## Equilibrium carrier energy in a Gaussian density of states

Dilute carriers in equilibrium with a Gaussian density of states of standard deviation $s$, centred at zero, occupy a Gaussian of the same width centred at $-s^2/kT$. We derive this from a model with one frozen coordinate per site, compare it with models that have a finite number of levels, and find how dilute the carriers have to be.

### Premises and thermal averages

The system is a model amorphous oxide layer in which every carrier occupies a localized site. Four premises define it.

1. Each site has one state and holds at most one carrier. Carriers on different sites do not interact.
2. The energy $E$ of a carrier on a given site is fixed: it depends neither on the temperature nor on the occupation of other sites.
3. The sites are so numerous that sums over them are averages over a density of states $g(E)$. This density is normalized to one and has variance $s^2$, and its mean is the zero of energy.
4. The carriers are in equilibrium at temperature $T$ and chemical potential $\mu$.

With Boltzmann's constant $k$ and $\beta=1/kT$, a site is occupied with the Fermi–Dirac probability

$$f(E)=\frac{y}{1+y},\qquad y=e^{\beta(\mu-E)}. \tag{1}$$

The *dilute limit* is $\mu\to-\infty$ at fixed temperature, where $f$ is replaced by the Boltzmann factor $y$. The occupied fraction of the sites, $c_B$, and the normalized energy distribution of the carriers, $p(E)$, are then

$$c_B=e^{\beta\mu}Z,\qquad p(E)=\frac{g(E)\,e^{-\beta E}}{Z},\qquad Z(\beta)=\int g(E)\,e^{-\beta E}\,dE. \tag{2}$$

We take $Z$ to be finite for every $\beta>0$. The chemical potential has cancelled from $p$. Each derivative of $Z$ with respect to $\beta$ brings down a factor $-E$, so the mean $\langle E\rangle$ and the standard deviation $w$ of the carrier energy are given by

$$\langle E\rangle=-\frac{d\ln Z}{d\beta},\qquad w^2=\frac{d^2\ln Z}{d\beta^2}=-\frac{d\langle E\rangle}{d\beta}. \tag{3}$$

We use the abbreviations

$$a=\frac{s}{kT},\qquad E_0=-\frac{s^2}{kT}=-as.$$

For the numbers we assume $s$ = 110 meV; all numerical results are those of the model. At $T$ = 300 K the thermal energy is 25.9 meV, so that $a$ = 4.255 and $E_0$ = −468 meV.

### A finite set of levels is too small

The fewest levels that can have zero mean and variance $s^2$ are two. Put half of the sites at $-s$ and half at $+s$. Then $Z=\cosh\beta s$, and Eq. (3) gives

$$\langle E\rangle=-s\tanh a,\qquad w=\frac{s}{\cosh a}. \tag{4}$$

To first order in $a$ these are $E_0$ and $s$. At 300 K, however, Eq. (4) gives a mean of -109.96 meV and a width of 3.12 meV: the carriers have collected in the lower level and can descend no further.

The same obstacle arises for every finite set of levels. A mean cannot lie below the lowest level $E_{\min}<0$, whereas $E_0$ lies below it as soon as $kT<s^2/|E_{\min}|$. A model that gives $\langle E\rangle=E_0$ at all temperatures must therefore have energies that are unbounded below. It needs infinitely many levels, and one continuous coordinate per site is enough to supply them, as the next section shows.

### One frozen mode per site

Give each site one classical coordinate $x$, a local distortion of the network, with elastic energy $Kx^2/2$. Suppose that these coordinates reached equilibrium at a temperature $T_f$ while the sites were empty, and were then frozen. Their distribution over the sites is

$$P(x)=\frac{1}{x_0\sqrt{2\pi}}\exp\left(-\frac{x^2}{2x_0^2}\right),\qquad x_0^2=\frac{kT_f}{K}. \tag{5}$$

Let the energy of a carrier depend linearly on the distortion,

$$E=-\gamma x,\qquad \gamma>0. \tag{6}$$

The elastic energy of a frozen site is the same whether the site is full or empty, so it does not enter the occupation probability. The site energies have zero mean and standard deviation

$$s=\gamma x_0=\gamma\sqrt{\frac{kT_f}{K}}. \tag{7}$$

In the dilute limit a site is occupied with a probability proportional to $e^{-\beta E}=e^{\beta\gamma x}$. The distribution of $x$ among the occupied sites is thus proportional to $P(x)\,e^{\beta\gamma x}$. Completing the square in the exponent gives

$$-\frac{x^2}{2x_0^2}+\beta\gamma x=-\frac{(x-x_*)^2}{2x_0^2}+\frac{\beta^2\gamma^2x_0^2}{2},\qquad x_*=\beta\gamma x_0^2=\frac{\gamma}{K}\,\frac{T_f}{T}. \tag{8}$$

The last term of the exponent does not contain $x$ and is removed by normalization. The occupied sites therefore have the distribution

$$P_{\mathrm{occ}}(x)=P(x-x_*), \tag{9}$$

which is the distribution of all sites moved rigidly by $x_*$. The width is unchanged because the Boltzmann factor adds a linear term to a quadratic exponent, and a linear term moves the vertex of a parabola without altering its curvature.

Equations (6) and (7) convert this to energy:

$$\langle E\rangle=-\gamma x_*=-\frac{\gamma^2x_0^2}{kT}=-\frac{s^2}{kT},\qquad w=\gamma x_0=s. \tag{10}$$

No expansion in $a$ has been made, so Eq. (10) holds at every temperature at which the coordinates stay frozen.

No site moves in this model. The shift $x_*$ arises because the carriers select sites that were already distorted in their favour. For $T=T_f$ the selected distortion is $\gamma/K$, the position of the minimum of $Kx^2/2-\gamma x$. For $T<T_f$ it exceeds that value by the factor $T_f/T$.

Assume a stiffness $K$ = 5 eV/Å² and a freezing temperature $T_f$ = 400 K. The spread of the coordinate is then $x_0$ = 0.0830 Å, and the chosen $s$ requires a coupling $\gamma$ = 1.32 eV/Å. At 300 K the occupied sites are centred at $x_*$ = 0.353 Å, and their mean energy is $-\gamma x_*$ = −468 meV, equal to $E_0$.

### Comparison with the general statement

Now take any set of sites that obeys the four premises and has the density of states

$$g(E)=\frac{1}{s\sqrt{2\pi}}\exp\left(-\frac{E^2}{2s^2}\right), \tag{11}$$

whatever the origin of the disorder. The identity

$$-\frac{E^2}{2s^2}-\beta E=-\frac{(E+\beta s^2)^2}{2s^2}+\frac{\beta^2s^2}{2}$$

turns Eq. (2) into

$$Z=e^{a^2/2},\qquad p(E)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(E-E_0)^2}{2s^2}\right]=g(E-E_0). \tag{12}$$

This is the general statement. The one-mode model reproduces it in full, since Eqs. (5) to (7) give the density (11), and Eq. (9) written in terms of $E$ is Eq. (12). The three parameters $K$, $T_f$ and $\gamma$ enter the energy distribution through the single combination $s$.

The converse also holds. Suppose that $\langle E\rangle=-\beta s^2$ for all $\beta>0$. Integrating Eq. (3) from $Z(0)=1$ gives $Z=e^{\beta^2s^2/2}$. Since $Z$ is the two-sided Laplace transform of $g$, the uniqueness theorem for that transform makes $g$ the Gaussian (11). The same conclusion follows if $w=s$ at all temperatures, because Eq. (3) with $\langle E\rangle=0$ at $\beta=0$ then yields $\langle E\rangle=-\beta s^2$. Either half of the statement, required at all temperatures, implies the other.

Equations (2) and (12) also fix the chemical potential,

$$\mu=kT\ln c_B+\frac{E_0}{2}. \tag{13}$$

In the dilute limit, adding carriers raises $\mu$ and leaves their mean energy at $E_0$.

Half of the carriers lie below $E_0$. The fraction of the sites that lie there is $\Phi(-a)$, where $\Phi(z)=\tfrac12\operatorname{erfc}(-z/\sqrt2)$ is the cumulative standard normal distribution. The table gives this fraction with the other results of the one-mode model. The width is 110 meV in every row.

| $T$ (K) | $a$ | $x_*$ (Å) | $\langle E\rangle$ (meV) | $\Phi(-a)$ |
|---|---|---|---|---|
| 350 | 3.647 | 0.303 | −401 | 1.33 × 10⁻⁴ |
| 300 | 4.255 | 0.353 | −468 | 1.05 × 10⁻⁵ |
| 250 | 5.106 | 0.424 | −562 | 1.65 × 10⁻⁷ |

At 300 K, half of the carriers are thus found on a fraction 1.05 × 10⁻⁵ of the sites, those more than 4.255 standard deviations below the centre of the density of states.

### Approach from a finite number of levels

The two-level model and the Gaussian are the ends of one sequence. Let the site energy be a sum of $n$ independent frozen contributions, each equal to $+s/\sqrt n$ or $-s/\sqrt n$ with equal probability. There are then $n+1$ levels,

$$E_j=\frac{(2j-n)\,s}{\sqrt n},\qquad j=0,\dots,n,$$

with weights $2^{-n}\binom{n}{j}$. Their mean is zero and their variance is $s^2$ for every $n$. Because the contributions are independent, $Z$ is a product of $n$ two-level factors. With $u=a/\sqrt n$, Eq. (3) gives

$$Z_n=\cosh^n u,\qquad \langle E\rangle=E_0\,\frac{\tanh u}{u},\qquad w=\frac{s}{\cosh u}. \tag{14}$$

For $n=1$ this is Eq. (4). As $n\to\infty$ at fixed $a$, $\ln Z_n$ tends to $a^2/2$, the Gaussian value, and

$$\frac{\langle E\rangle}{E_0}=1-\frac{a^2}{3n}+O(u^4),\qquad \frac{w}{s}=1-\frac{a^2}{2n}+O(u^4).$$

Convergence is therefore governed by $a^2/n$. The lowest level, $-s\sqrt n$, does not lie below $E_0$ until $n$ exceeds $a^2$, which is 18.1 at 300 K. At that temperature Eq. (14) gives the following values.

| $n$ | Lowest level (meV) | $\langle E\rangle$ (meV) | $w$ (meV) |
|---|---|---|---|
| 1 | −110 | −110 | 3.12 |
| 4 | −220 | −214 | 25.8 |
| 16 | −440 | −346 | 67.9 |
| 64 | −880 | −428 | 96.1 |
| 256 | −1760 | −457 | 106 |
| Gaussian | $-\infty$ | −468 | 110 |

Since $\tanh u$ is concave for $u>0$, the ratio $(\tanh u)/u$ falls as $u$ grows, and so rises with $n$. It equals 0.9 at $u$ = 0.584. To reach that fraction of the Gaussian shift takes at least 54 two-valued contributions, whereas one harmonic coordinate gives the whole shift.

Compared with the Gaussian mean $E_0=-as$, which falls along a straight line as $a$ grows, the mean for $n$ two-valued contributions starts with the same slope but bends away toward its lowest level, $-s\sqrt n$. The figure shows both against $a$ at fixed $s$ = 110 meV, using Eq. (14) for the values of $n$ in the table, with a vertical line at $T$ = 300 K. Each finite set of levels follows the Gaussian only while $a^2\ll n$, so the lower the temperature, the more levels are needed.

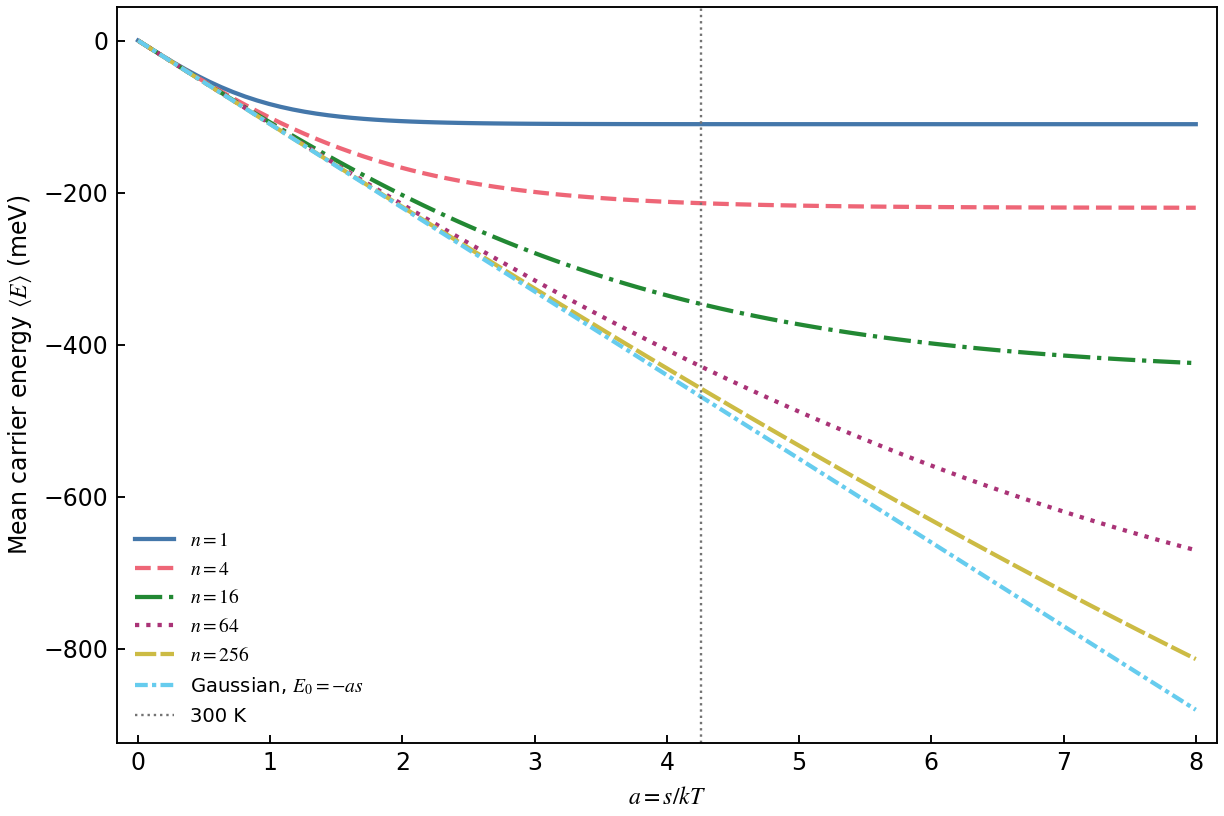

### How dilute the carriers must be

Return to the Gaussian density of states and keep the full occupation (1). Since $f=y(1-f)$ and $gy=c_Bp$, the density of occupied sites is $gf=c_B\,p\,(1-f)$. The occupied fraction $c$ and the normalized carrier distribution $p_F$ are then

$$c=c_B(1-\delta),\qquad p_F=\frac{p\,(1-f)}{1-\delta},\qquad \delta=\int p\,f\,dE. \tag{15}$$

The number $\delta$ bounds the error of the dilute limit. From Eq. (15), $p-p_F=pf-\delta\,p_F$. Integrated over any range of energies, each of the two terms on the right lies between 0 and $\delta$. The probability of finding a carrier in that range therefore differs from the prediction of Eq. (12) by at most $\delta$.

To evaluate $\delta$, measure the energy and the chemical potential from $E_0$ in units of $s$:

$$\xi=\frac{E-E_0}{s},\qquad m=\frac{\mu-E_0}{s}.$$

Then $\xi$ has the standard normal distribution under $p$, while $y=e^{a(m-\xi)}$ and, by Eq. (13), $c_B=e^{am-a^2/2}$. For every $y>0$,

$$\tfrac12\min(1,y)\le\frac{y}{1+y}\le\min(1,y).$$

We average this inequality over $p$, splitting the integral at $\xi=m$, where $y=1$. Completing the square in the part with $\xi>m$ gives

$$\frac B2\le\delta\le B,\qquad B=\Phi(m)+e^{am+a^2/2}\,\Phi(-m-a). \tag{16}$$

Both terms of $B$ vanish as $m\to-\infty$, which proves that $p_F$ tends to the Gaussian (12) in the dilute limit. The next table gives $B$ at 300 K, together with $c$, $\delta$ and the mean and width of $p_F$ obtained by numerical integration of Eq. (15).

| $m$ | $c$ | $\delta$ | $B$ | Mean (meV) | Width (meV) |
|---|---|---|---|---|---|
| $-4$ | 4.75 × 10⁻¹² | 1.41 × 10⁻⁴ | 1.70 × 10⁻⁴ | −468 | 110 |
| $-3$ | 3.34 × 10⁻¹⁰ | 0.00302 | 0.00391 | −467 | 109 |
| $-2$ | 2.28 × 10⁻⁸ | 0.0329 | 0.0435 | −460 | 103 |
| $-1$ | 1.37 × 10⁻⁶ | 0.178 | 0.227 | −436 | 89.7 |
| $0$ | 5.86 × 10⁻⁵ | 0.500 | 0.589 | −387 | 74.4 |

The last row shows that $c\ll1$ is not a sufficient condition. At $m=0$ the values of $f$ at $\xi$ and $-\xi$ add up to one, so $\delta=1/2$, although the occupied fraction is as small as 5.86 × 10⁻⁵. The deep sites are filling up: the mean lies 81.0 meV above $E_0$, and the width has fallen to 74.4 meV.

The condition for Eq. (12) is instead that the chemical potential lie far enough below $E_0$ to make $B\ll1$. In the model at 300 K, a chemical potential $3s$ below $E_0$, which corresponds to an occupied fraction of 3.34 × 10⁻¹⁰, gives a mean and a width that differ from $-s^2/kT$ and $s$ by 0.19 and 1.04 percent, respectively.